\section*{In-plane subband mass and wave-vector-dependent barrier of a silicon inversion layer}

An electron held at a silicon surface has a tail in the oxide. There its in-plane motion is governed by the oxide mass. This guide derives two consequences: the barrier depends on the in-plane wave vector, and the subband mass is a weighted harmonic mean of the two in-plane masses. At each \textbf{Predict} prompt, cover the lines below it and write down your own next step first.

\subsection*{Premises and conventions}

The interface is the plane $z=0$. Silicon, called A, fills $z>0$ and the oxide, called B, fills $z<0$. The elementary charge is $e>0$, and $m_0$ is the free-electron mass.

\begin{enumerate}
\item One band and one valley are kept, with a scalar envelope function $\psi$. The valley has its principal axes along $x,y,z$ and equal masses along $x$ and $y$. The wave vector $\mathbf k=(k_x,k_y)$ is measured from the valley minimum, and $k=|\mathbf k|$.
\item The mass for motion along $z$ is $M(z)$, equal to $M_A$ or $M_B$. The in-plane mass is $m(z)$, equal to $m_A$ or $m_B$. All four are positive and independent of energy.
\item The potential energy $\Phi(z)$ is $eFz$ in silicon, with $F>0$, and a constant $V>0$ in the oxide. Energies are measured from the silicon band edge at $z=0^+$.
\item The Hamiltonian has the symmetric (BenDaniel--Duke) ordering
\begin{equation}
H=-\frac{\hbar^2}{2}\frac{\partial}{\partial z}\frac{1}{M(z)}\frac{\partial}{\partial z}
-\frac{\hbar^2}{2m(z)}\left(\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2}\right)+\Phi(z).
\label{H}
\end{equation}
\item The level considered is bound: its energy lies below the oxide band edge at the same $\mathbf k$.
\end{enumerate}

\subsection*{Step 1: Separate the in-plane motion}

\textbf{Predict.} The coefficients in \eqref{H} depend on $z$ alone. What form can $\psi$ take, and what remains of the in-plane derivatives?

Because $H$ is unchanged by translations along $x$ and $y$, its eigenfunctions can be chosen as
\begin{equation}
\psi(x,y,z)=e^{i(k_xx+k_yy)}\varphi(z).
\end{equation}
Each in-plane second derivative brings down $-k_x^2$ or $-k_y^2$. With the abbreviation
\begin{equation}
\lambda=\frac{\hbar^2k^2}{2},
\end{equation}
the equation for $\varphi$ becomes
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{M}\frac{d\varphi}{dz}\right)+\left[\Phi(z)+\frac{\lambda}{m(z)}\right]\varphi=E\varphi .
\label{one}
\end{equation}
The in-plane kinetic energy acts as an extra potential that takes different values on the two sides.

\subsection*{Step 2: Find the barrier at wave vector $k$}

\textbf{Predict.} Measure energies from the silicon edge at the same $k$. How high is the oxide edge now?

At $z=0^+$ the bracket in \eqref{one} equals $\lambda/m_A$. In the oxide it equals $V+\lambda/m_B$. Subtract the constant $\lambda/m_A$ from both sides of \eqref{one} and define
\begin{equation}
W=E-\frac{\hbar^2k^2}{2m_A}.
\label{W}
\end{equation}
The potential in silicon is then $eFz$ again, and the potential in the oxide is
\begin{equation}
\boxed{\,U(k)=V+\frac{\hbar^2k^2}{2}\left(\frac{1}{m_B}-\frac{1}{m_A}\right).}
\label{U}
\end{equation}
This is the wave-vector-dependent barrier. It falls with $k$ if $m_B>m_A$ and rises with $k$ if $m_B<m_A$.

\subsection*{Step 3: Join the two sides}

\textbf{Predict.} Which mass enters the condition on the slope of $\varphi$, and does $k$ enter?

In \eqref{one} every term except the first is free of delta functions at $z=0$, so the first must be free of them too. A jump of $\varphi$, or of $M^{-1}d\varphi/dz$, would produce one. Therefore
\begin{equation}
\varphi \quad\text{and}\quad \frac{1}{M}\frac{d\varphi}{dz}\quad\text{are continuous at } z=0.
\label{join}
\end{equation}
The slope condition contains the normal mass $M$ and no $k$. In the problem for $W$, the wave vector thus enters through $U(k)$ alone.

\subsection*{Step 4: Compare two wave vectors}

We now need the slope of $E$ as a function of $\lambda$. Let $\varphi_1,E_1$ solve \eqref{one} at $\lambda_1$, and let $\varphi_2,E_2$ belong to the same level at $\lambda_2$. Both functions can be taken real, because \eqref{one} is real and a bound level in one dimension is nondegenerate.

\textbf{Predict.} Multiply the second equation by $\varphi_1$, the first by $\varphi_2$, subtract and integrate over all $z$. What happens to the derivative terms?

The subtraction gives
\begin{equation}
-\frac{\hbar^2}{2}\int_{-\infty}^{\infty}\frac{dJ}{dz}\,dz+(\lambda_2-\lambda_1)\int_{-\infty}^{\infty}\frac{\varphi_1\varphi_2}{m}\,dz=(E_2-E_1)\int_{-\infty}^{\infty}\varphi_1\varphi_2\,dz,
\label{sub}
\end{equation}
where
\begin{equation}
J=\frac{1}{M}\left(\varphi_1\frac{d\varphi_2}{dz}-\varphi_2\frac{d\varphi_1}{dz}\right).
\end{equation}
By \eqref{join}, $J$ is continuous at the interface. It vanishes at $z\to\pm\infty$ because both states are bound. The first integral in \eqref{sub} is therefore zero, and
\begin{equation}
(E_2-E_1)\int\varphi_1\varphi_2\,dz=(\lambda_2-\lambda_1)\int\frac{\varphi_1\varphi_2}{m}\,dz .
\label{overlap}
\end{equation}

\subsection*{Step 5: Take the limit}

\textbf{Predict.} Divide \eqref{overlap} by $\lambda_2-\lambda_1$ and let $\lambda_2\to\lambda_1$. Which average appears?

In \eqref{one}, $\lambda$ multiplies the bounded function $1/m(z)$. By analytic perturbation theory, an isolated nondegenerate level and its normalized eigenfunction then vary smoothly with $\lambda$. With $\int\varphi^2dz=1$, the limit is
\begin{equation}
\frac{dE}{d\lambda}=\int\frac{\varphi^2}{m(z)}\,dz=\frac{P_A}{m_A}+\frac{P_B}{m_B},
\label{HF}
\end{equation}
where
\begin{equation}
P_A=\int_0^\infty\varphi^2dz,\qquad P_B=\int_{-\infty}^0\varphi^2dz,\qquad P_A+P_B=1 .
\end{equation}
This is the Hellmann--Feynman theorem for the parameter $\lambda$. It holds at each $k$ for which the level is bound, with the probabilities taken at that $k$.

\subsection*{Step 6: Read off the subband mass}

The subband mass $m_\parallel$ at the bottom of the subband is defined by the curvature
\begin{equation}
\frac{1}{m_\parallel}=\frac{1}{\hbar^2}\left.\frac{d^2E}{dk^2}\right|_{k=0}.
\end{equation}

\textbf{Predict.} Does the change of $P_B$ with $k$ contribute to this curvature at $k=0$?

Since $d\lambda/dk=\hbar^2k$, the chain rule gives
\begin{equation}
\frac{d^2E}{dk^2}=\hbar^2\frac{dE}{d\lambda}+\hbar^4k^2\frac{d^2E}{d\lambda^2}.
\end{equation}
The second term contains the change of the probabilities, and it vanishes at $k=0$. Hence
\begin{equation}
\boxed{\,\frac{1}{m_\parallel}=\frac{P_A}{m_A}+\frac{P_B}{m_B}\qquad\text{with } P_A,P_B \text{ taken at } k=0 .}
\label{mass}
\end{equation}
The inverse masses are averaged, not the masses.

The two boxed results are linked. Substituting $P_A=1-P_B$ in \eqref{HF} and using \eqref{W} gives
\begin{equation}
\frac{dW}{d\lambda}=P_B\left(\frac{1}{m_B}-\frac{1}{m_A}\right)=P_B\frac{dU}{d\lambda}.
\label{link}
\end{equation}
For $m_A\neq m_B$ this means $dW/dU=P_B$: the level follows the moving barrier by the fraction of the electron that resides in it.

\subsection*{Step 7: How penetration changes with $k$}

\textbf{Predict.} For the lowest level and $m_B>m_A$, does $P_B$ grow or shrink with $k$?

The lowest energy is the minimum, over normalized trial functions, of the expectation value of the operator in \eqref{one}. For each fixed trial function that value is linear in $\lambda$. A minimum of linear functions is concave, so $dE/d\lambda$ cannot increase with $\lambda$. By \eqref{HF}, the product $P_B(1/m_B-1/m_A)$ cannot increase either. For $m_B>m_A$ the bracket is negative, and $P_B$ cannot decrease as $k$ grows. This agrees with the falling barrier in \eqref{U}.

\subsection*{Step 8: Solve the inversion layer}

To obtain $P_B$, introduce the length and energy
\begin{equation}
\ell=\left(\frac{\hbar^2}{2M_AeF}\right)^{1/3},\qquad
E_\ell=eF\ell=\frac{\hbar^2}{2M_A\ell^2},
\end{equation}
and the pure numbers
\begin{equation}
\zeta=\frac{z}{\ell},\qquad w=\frac{W}{E_\ell},\qquad u=\frac{U}{E_\ell},\qquad r=\frac{M_A}{M_B}.
\end{equation}
In silicon the equation becomes $d^2\varphi/d\zeta^2=(\zeta-w)\varphi$. Its solution that decays for $\zeta\to\infty$ is the Airy function $\mathrm{Ai}(\zeta-w)$. In the oxide it becomes $r\,d^2\varphi/d\zeta^2=(u-w)\varphi$. Up to a common factor, the continuous decaying solution is
\begin{equation}
\varphi=\begin{cases}\mathrm{Ai}(\zeta-w), & \zeta>0,\\ \mathrm{Ai}(-w)\,e^{s\zeta}, & \zeta<0,\end{cases}
\qquad s=\sqrt{\frac{u-w}{r}} .
\label{phi}
\end{equation}

\textbf{Predict.} What equation does the slope condition in \eqref{join} impose on $w$?

Equating $\mathrm{Ai}'(-w)/M_A$ with $s\,\mathrm{Ai}(-w)/M_B$ gives
\begin{equation}
G(w)\equiv\frac{\mathrm{Ai}'(-w)}{\mathrm{Ai}(-w)}=rs=\sqrt{r(u-w)} .
\label{root}
\end{equation}
Let $-a'$ and $-a$ be the zeros of $\mathrm{Ai}'$ and $\mathrm{Ai}$ nearest the origin, with $a'=$ 1.019 and $a=$ 2.338. For $w<a'$ the left side is negative, so no level lies there. The Airy equation $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ gives
\begin{equation}
\frac{dG}{dw}=w+G^2 ,
\label{dG}
\end{equation}
which is positive for $w>0$. Between $a'$ and $a$ the left side of \eqref{root} thus rises from zero to infinity, while the right side falls and stays positive if $u>a$. There is one crossing, and it is the lowest level.

\subsection*{Step 9: Obtain the oxide probability}

\textbf{Predict.} Which function has the derivative $\mathrm{Ai}^2(x)$? Try a combination of $x\,\mathrm{Ai}^2$ and $\mathrm{Ai}'^2$.

Differentiation with the Airy equation confirms
\begin{equation}
\frac{d}{dx}\left[x\,\mathrm{Ai}^2(x)-\mathrm{Ai}'^2(x)\right]=\mathrm{Ai}^2(x).
\end{equation}
The unnormalized weights of \eqref{phi} are therefore
\begin{equation}
\int_0^\infty\varphi^2d\zeta=w\,\mathrm{Ai}^2(-w)+\mathrm{Ai}'^2(-w),\qquad
\int_{-\infty}^0\varphi^2d\zeta=\frac{\mathrm{Ai}^2(-w)}{2s}.
\end{equation}
Divide the second by their sum and use \eqref{root}:
\begin{equation}
P_B=\frac{1}{1+2s\,[\,w+r(u-w)\,]} .
\label{PB}
\end{equation}

\textbf{Predict.} How could you confirm \eqref{link} without any integral?

Differentiate the level condition \eqref{root} with respect to $u$. With \eqref{dG} on the left and $\sqrt{r(u-w)}=rs$ on the right,
\begin{equation}
(w+G^2)\frac{dw}{du}=\frac{1}{2s}\left(1-\frac{dw}{du}\right)
\quad\Longrightarrow\quad
\frac{dw}{du}=\frac{1}{1+2s(w+G^2)} .
\end{equation}
Since $G^2=r(u-w)$, this is \eqref{PB}, so $dW/dU=dw/du=P_B$ as required.

\subsection*{Numerical illustration: silicon under its oxide}

Let the interface carry a fixed positive sheet charge of number density $N=$ 3 × 10¹² cm$^{-2}$, balanced by an equal negative sheet deep in the silicon. Outside this pair the field is zero, so the oxide barrier is flat. Between the sheets Gauss's law gives $F=eN/(\varepsilon_r\varepsilon_0)$. The model continues this linear potential to all $z>0$ and leaves out the electron's own charge and image forces. The compiled static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (300 K, Ioffe Institute), which gives $F=$ 46.4 V/µm.

The remaining parameters are assumed: $V=$ 3 eV, $M_A=$ 0.9 $m_0$, $m_A=$ 0.2 $m_0$, and an isotropic oxide mass $M_B=m_B=$ 0.5 $m_0$.

\textbf{Predict.} Will $m_\parallel$ lie above or below $m_A$?

The scales are $\ell=$ 0.970 nm and $E_\ell=$ 45.0 meV. At $k=0$, equation \eqref{root} has the lowest root $w=$ 2.246, so the level lies at $W=$ 101 meV. Equation \eqref{PB} then gives $P_B=$ 7.07 × 10⁻⁴, and \eqref{mass} gives
\begin{equation}
m_\parallel=\left(\frac{1-P_B}{m_A}+\frac{P_B}{m_B}\right)^{-1}.
\end{equation}
Its value is $m_\parallel=$ 0.200085 $m_0$. This lies above $m_A$ by the fraction 4.24 × 10⁻⁴, because part of the electron moves with the heavier oxide mass.

At $k=$ 1 nm$^{-1}$ the barrier \eqref{U} has fallen from 3 eV to 2.89 eV. Solving \eqref{root} with this barrier gives $P_B=$ 7.50 × 10⁻⁴, larger than at $k=0$, as Step 7 requires for $m_B>m_A$. These energies, probabilities and masses are results of the model with its assumed parameters.

The oxide probability $P_B$ of the lowest level is plotted against $k$ for the assumed $m_A=$ 0.2 $m_0$ and for two larger comparison values, with $F=$ 46.4 V/µm, $V=$ 3 eV, $M_A=$ 0.9 $m_0$ and $M_B=m_B=$ 0.5 $m_0$ held fixed. All three curves start from the same value at $k=0$, where the in-plane masses do not affect the barrier. With increasing $k$ the probability grows for $m_A<m_B$, stays constant for equal in-plane masses and falls for $m_A>m_B$.

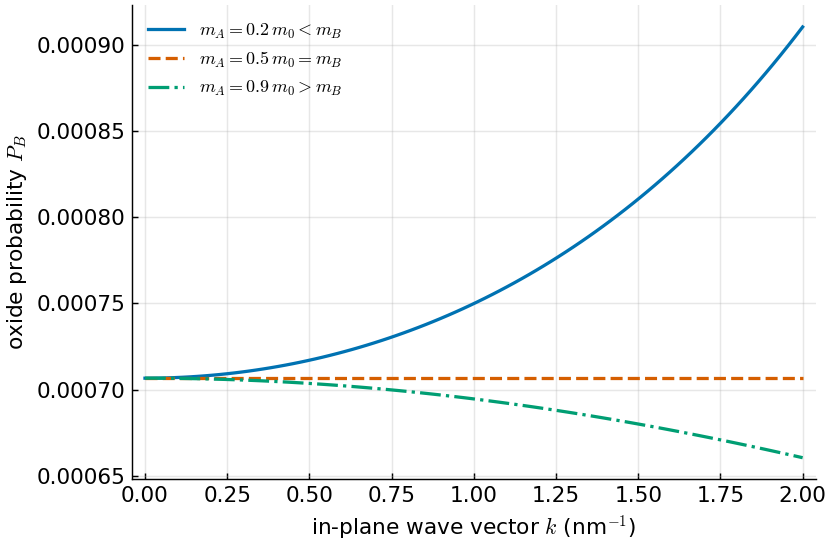

